# Stability window of the modified layer: comments in the margin

**The result.** One etch cycle turns a solid into a modified layer and then turns the layer into gas. Let $\Delta G_m$ and $\Delta G_r$ be the reaction Gibbs energies of modification and removal, and let $\Delta G_c=\Delta G_m+\Delta G_r<0$ be fixed. Both steps run downhill if and only if

$$\Delta G_c<\Delta G_m<0 .$$

The weaker of the two driving forces $-\Delta G_m$ and $-\Delta G_r$ is largest when they are equal, and it is then $|\Delta G_c|/2$.

**Beside "reaction Gibbs energy": which reactions, and per mole of what?** The model for zinc oxide with HF and trimethylaluminium at 500 K assumes this pair of steps:

$$\mathrm{ZnO(s)+2\,HF(g)\to ZnF_2(layer)+H_2O(g)}$$

$$\mathrm{ZnF_2(layer)+2\,Al(CH_3)_3(g)\to Zn(CH_3)_2(g)+2\,AlF(CH_3)_2(g)}$$

All energies are per mole of ZnO. Both steps are written for one formula unit of layer, so the layer cancels in their sum. The gases are taken as ideal and monomeric, with $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ and $p^\circ$ = 100000 Pa. Oxide and layer are taken as separate phases of unit activity. The pressures are those over the surface during the respective step, and they are held constant while the step runs.

**Beside "fixed": what is held, and what varies?** Write $\mu_L$ for the chemical potential of the layer. Then

$$\Delta G_m=\mu_L+\mu_{\rm H_2O}-\mu_{\rm ZnO}-2\mu_{\rm HF},$$

$$\Delta G_r=\mu_{\rm Zn(CH_3)_2}+2\mu_{\rm AlF(CH_3)_2}-\mu_L-2\mu_{\rm Al(CH_3)_3}.$$

The sum does not contain $\mu_L$. With the gases and the oxide held fixed, a more stable layer strengthens modification and weakens removal by the same amount. The window is therefore an interval for $\mu_L$, and its width is $|\Delta G_c|$. It also follows that a value of $\Delta G_c$, however accurate, says nothing about where the layer sits inside the window.

**Beside "if and only if": the missing line.** Modification is downhill when $\Delta G_m<0$. Removal is downhill when $\Delta G_c-\Delta G_m<0$, which is $\Delta G_m>\Delta G_c$. The two conditions together are the window, and each implication can be read backwards.

**Beside "largest": a proof without differentiating a kink.** For any two real numbers

$$\min(f_1,f_2)=\frac{f_1+f_2}{2}-\frac{|f_1-f_2|}{2}.$$

Put $f_1=-\Delta G_m$ and $f_2=-\Delta G_r$. The first term is $|\Delta G_c|/2$ and is fixed. The second term can only subtract, and it vanishes at $\Delta G_m=\Delta G_r=\Delta G_c/2$ and nowhere else. The shortfall from the optimum is

$$\delta=\left|\Delta G_m-\tfrac12\Delta G_c\right| .$$

**Beside "modified layer": the same layer in both steps?** The cancellation needs one value of $\mu_L$. Suppose that the layer relaxes between the steps and its chemical potential falls by $w\ge 0$. Then $\Delta G_m+\Delta G_r=\Delta G_c+w$. The window becomes $\Delta G_c+w<\Delta G_m<0$, and the best weaker force becomes $(|\Delta G_c|-w)/2$, provided that $w<|\Delta G_c|$. The exercise below takes $w=0$.

## An exercise: find the layer inside its window

All values in this section are made for the exercise and rounded as data are. What follows from them describes the model.

**First data set.** Oxide and fluoride layer are kept together under water vapour at 10000 Pa. The HF pressure is adjusted until neither solid grows at the expense of the other. The readings are rounded to whole pascals.

| Temperature (K) | HF pressure at coexistence (Pa) |
|---|---|
| 460 | 43 |
| 480 | 75 |
| 500 | 136 |
| 520 | 218 |
| 540 | 352 |

Each HF reading in the table has an independent relative standard deviation of 0.03, rounding included. In addition, the HF gauge has one unknown scale factor, common to all its readings, with a relative standard deviation of 0.05. Temperatures and all other pressures are taken as free of error.

**Second data set.** A calculation of the net reaction gives the standard value $\Delta G_c^\circ$ = −36 kJ/mol at 500 K, with a standard deviation of 4 kJ/mol, independent of the pressure readings.

**Process.** At 500 K the modification step runs at 100 Pa HF, read on the same gauge, and 1 Pa water. The removal step runs at 100 Pa $\mathrm{Al(CH_3)_3}$, 1 Pa $\mathrm{Zn(CH_3)_2}$ and 2 Pa $\mathrm{AlF(CH_3)_2}$. The process HF reading is taken as free of error apart from the common scale factor.

**Wanted.** Find the reaction enthalpy $\Delta H_m^\circ$ and entropy $\Delta S_m^\circ$ of modification, the two driving forces in the process, the shortfall $\delta$, and the standard deviation of each.

## Comments on the solution

**Beside the table: from a pressure to a free energy.** At coexistence $\Delta G_m=0$, so the equilibrium constant at temperature $T_i$ is the pressure quotient itself:

$$y_i=\ln K_i=\ln\frac{p_{\rm H_2O}/p^\circ}{(p_{{\rm HF},i}/p^\circ)^2}.$$

Take $\Delta H_m^\circ$ and $\Delta S_m^\circ$ as constant over the range of the table. Let $T_0$ = 500 K and $x_i=T_0/T_i-1$. Then $\ln K=-\Delta H_m^\circ/(RT)+\Delta S_m^\circ/R$ becomes

$$y=a+bx,\qquad a=-\frac{\Delta G_m^\circ(T_0)}{RT_0},\qquad b=-\frac{\Delta H_m^\circ}{RT_0}.$$

This choice of $x$ makes the intercept the quantity needed at the process temperature.

**Beside "fit": the two parameters.** To first order, a relative error in $p_{\rm HF}$ enters $y$ doubled and with reversed sign. The independent errors thus give every $y_i$ the same standard deviation $\sigma_y$ = 0.0600, and unweighted least squares applies. With means $\bar x,\bar y$ over $n=5$ points,

$$b=\frac{\sum(x_i-\bar x)(y_i-\bar y)}{S},\qquad a=\bar y-b\bar x,\qquad S=\sum(x_i-\bar x)^2 .$$

The data give $a$ = 10.94 and $b$ = 26.21, hence

- $\Delta G_m^\circ(T_0)=-RT_0a$ = −45.5 kJ/mol,
- $\Delta H_m^\circ=-RT_0b$ = −109.0 kJ/mol,
- $\Delta S_m^\circ=R(a-b)$ = −127.0 J/(mol K).

The sum of squared residuals divided by $\sigma_y^2$ is 1.59. Its expected value for five points and two fitted parameters is 3, so the scatter gives no reason to enlarge $\sigma_y$.

**Beside "error of the fit": independent errors.** The fit is linear in the data. The intercept is $a=\sum w_iy_i$ with

$$w_i=\frac1n-\frac{\bar x(x_i-\bar x)}{S}.$$

The slope has weights $(x_i-\bar x)/S$. Since $\sum(x_i-\bar x)=0$, squaring and summing the weights gives

$$\sigma_a^2=\sigma_y^2\left(\frac1n+\frac{\bar x^2}{S}\right),\qquad \sigma_b^2=\frac{\sigma_y^2}{S},\qquad {\rm cov}(a,b)=-\frac{\sigma_y^2\bar x}{S}.$$

The entropy depends on $a-b$, so the covariance enters:

$$\sigma_{a-b}^2=\sigma_a^2+\sigma_b^2-2\,{\rm cov}(a,b)=\sigma_y^2\left(\frac1n+\frac{(1+\bar x)^2}{S}\right).$$

From the independent errors alone, the standard deviations are 0.112 kJ/mol for $\Delta G_m^\circ(T_0)$, 1.96 kJ/mol for $\Delta H_m^\circ$ and 3.94 J/(mol K) for $\Delta S_m^\circ$. The free energy is the better known quantity because $T_0$ lies inside the measured range, where the errors of enthalpy and entropy compensate.

**Beside "gauge": an error that averaging leaves alone.** Let the true HF pressure be $(1+\varepsilon)$ times the reading. To first order every $y_i$ shifts by $-2\varepsilon$. The intercept weights sum to one and the slope weights sum to zero. Therefore $a$ shifts by $-2\varepsilon$ and $b$ stays. The enthalpy is untouched, while $\Delta G_m^\circ(T_0)$ shifts by $+2RT_0\varepsilon$ and $\Delta S_m^\circ$ by $-2R\varepsilon$. The gauge contributes 0.416 kJ/mol to the standard deviation of $\Delta G_m^\circ(T_0)$, more than the independent errors do. Adding the squares gives totals of 0.430 kJ/mol for $\Delta G_m^\circ(T_0)$ and 4.02 J/(mol K) for $\Delta S_m^\circ$.

**Beside "downhill": standard values or process values?** The window must be tested with the pressures of the process. Define

$$Q_m=\frac{p_{\rm H_2O}\,p^\circ}{p_{\rm HF}^2},\qquad Q_r=\frac{p_{\rm Zn(CH_3)_2}\,p_{\rm AlF(CH_3)_2}^2}{p_{\rm Al(CH_3)_3}^2\,p^\circ}.$$

Then

$$\Delta G_m=\Delta G_m^\circ+RT_0\ln Q_m,\qquad \Delta G_c=\Delta G_c^\circ+RT_0\ln(Q_mQ_r),$$

and $\Delta G_r=\Delta G_c-\Delta G_m$. The two tests differ here:

| Quantity (kJ/mol) | Standard pressures | Process pressures |
|---|---|---|
| modification | −45.5 | −35.9 |
| removal | 9.49 | −70.9 |
| cycle | −36 | −107 |

At standard pressures removal is uphill, by more than two of its standard deviations, and the layer lies outside the window. At process pressures both steps are downhill. Between the two columns the removal energy changes by $RT_0\ln Q_r$ = −80.4 kJ/mol.

**Beside "gauge" again: where did its error go?** Let $p_{\rm eq}$ be the HF pressure at which modification would stop at 500 K under the water pressure of the process. From $K=p_{\rm H_2O}p^\circ/p_{\rm eq}^2$,

$$-\Delta G_m=2RT_0\ln\frac{p_{\rm HF}}{p_{\rm eq}} .$$

The fit gives $p_{\rm eq}$ = 1.33 Pa on the scale of the gauge. Both pressures in the ratio carry the same factor $1+\varepsilon$, and it cancels. The driving force of modification is free of the calibration error, although $\Delta G_m^\circ$ is not. The error reappears in $\Delta G_c$, whose quotient $Q_m$ contains the process HF pressure while $\Delta G_c^\circ$ comes from the calculation. To first order $\Delta G_c$ and $\Delta G_r$ both shift by $-2RT_0\varepsilon$.

**Beside "two driving forces": their errors are linked.** In the process, $\Delta G_m$ carries the independent errors of the coexistence readings, and $\Delta G_c$ carries the errors of the calculation and of the gauge scale. These sources are independent, so

$$\sigma_m=RT_0\sigma_a,\qquad \sigma_c^2=\sigma_{\rm calc}^2+(2RT_0\sigma_\varepsilon)^2,\qquad {\rm cov}(\Delta G_m,\Delta G_c)=0 .$$

Here $\sigma_{\rm calc}$ is the standard deviation of $\Delta G_c^\circ$ and $\sigma_\varepsilon$ that of the gauge scale. Because $\Delta G_r=\Delta G_c-\Delta G_m$,

$$\sigma_r^2=\sigma_c^2+\sigma_m^2,\qquad {\rm cov}(\Delta G_m,\Delta G_r)=-\sigma_m^2 .$$

The driving forces with their standard deviations are

- modification: 35.9 ± 0.112 kJ/mol,
- removal: 70.9 ± 4.02 kJ/mol.

Modification is the weaker step. Its error contains nothing from the calculated cycle energy.

**Beside "$|\Delta G_c|/2$": how far from the optimum?** With the gases as given, the best layer would give a weaker force of 53.4 kJ/mol. The present layer falls short by $\delta=\Delta G_m-\Delta G_c/2$ = 17.5 kJ/mol. The variance is

$$\sigma_\delta^2=\sigma_m^2+\tfrac14\sigma_c^2,$$

so $\sigma_\delta$ = 2.01 kJ/mol. The same result follows from $\delta=(\Delta G_m-\Delta G_r)/2$ if the covariance is kept. If it were dropped, the term $\sigma_m^2$ would come out halved. The shortfall exceeds three of its standard deviations, which supports using the linear formula on this side of the kink at $\delta=0$.

Where in its window does the layer sit, and which step is the weaker one there? The plot shows both driving forces against $\Delta G_m$ as the stability of the layer varies, with the temperature held at 500 K and $\Delta G_c$ at its process value of −107 kJ/mol. Both forces are positive only inside the window, and the present layer lies to the right of the crossing, where modification is the weaker step.

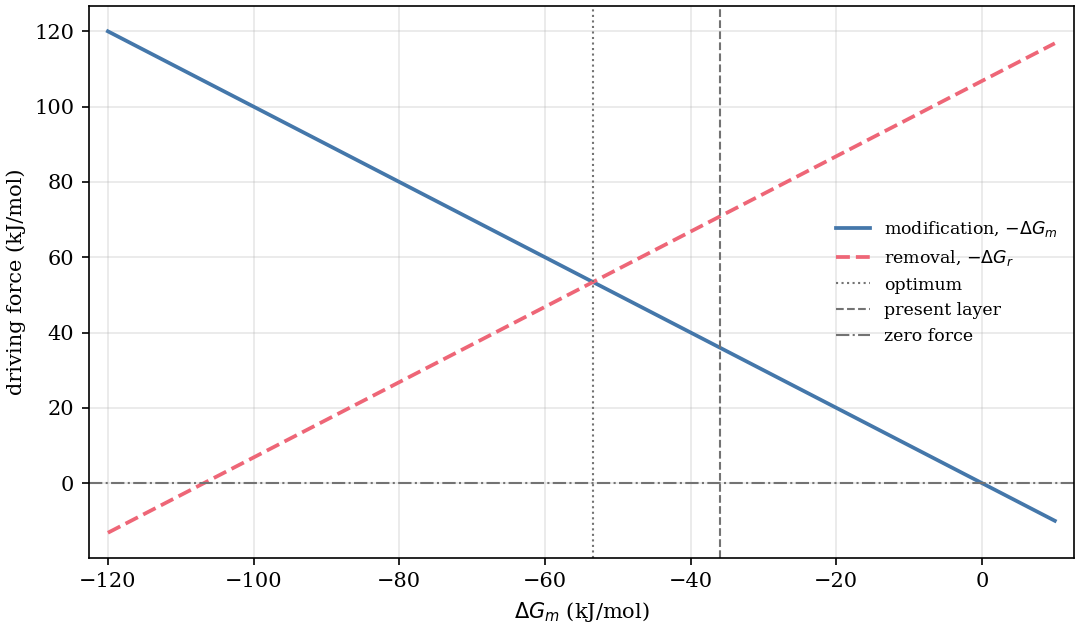

The position in the window can also be given as the share $s=\Delta G_m/\Delta G_c$, which is 0 at the upper edge, 1 at the lower edge and 1/2 at the optimum. Differentiation gives

$$\sigma_s^2=\frac{\sigma_m^2+s^2\sigma_c^2}{\Delta G_c^2},$$

and the data give $s$ = 0.336 ± 0.013.

**Beside "share it equally": a pressure is a different knob.** Raise the HF pressure by a factor $\lambda$ and keep every other pressure. Then $\Delta G_m$ and $\Delta G_c$ both fall by $2RT_0\ln\lambda$, while $\Delta G_r$ stays. The premise of fixed $\Delta G_c$ no longer holds, and the window grows at its lower edge. The weaker force rises until the two forces meet at

$$\ln\lambda^*=\frac{\Delta G_m-\Delta G_r}{2RT_0}=\frac{2\Delta G_m-\Delta G_c}{2RT_0}.$$

Beyond $\lambda^*$ removal is the weaker step, and more HF leaves the weaker force at $-\Delta G_r$. Here $\lambda^*$ = 67, an HF reading of 6700 Pa. The error of the exponent is

$$\sigma_{\ln\lambda^*}=\frac{\sqrt{4\sigma_m^2+\sigma_c^2}}{2RT_0},$$

which is 0.48. One standard deviation therefore multiplies or divides $\lambda^*$ by 1.6. An additive error in a free energy has become a factor in a pressure.

**Beside the answer: which datum to improve?** For the weaker force, the coexistence readings matter, since $\sigma_m$ comes from them alone. For the shortfall, the cycle calculation matters: its contribution $\sigma_{\rm calc}/2$ is 2 kJ/mol, against 0.112 kJ/mol from the readings. Neither data set can replace the other. Coexistence of oxide and layer fixes $\Delta G_m$ and leaves $\Delta G_r$ open, while the net reaction fixes the sum and leaves its division open.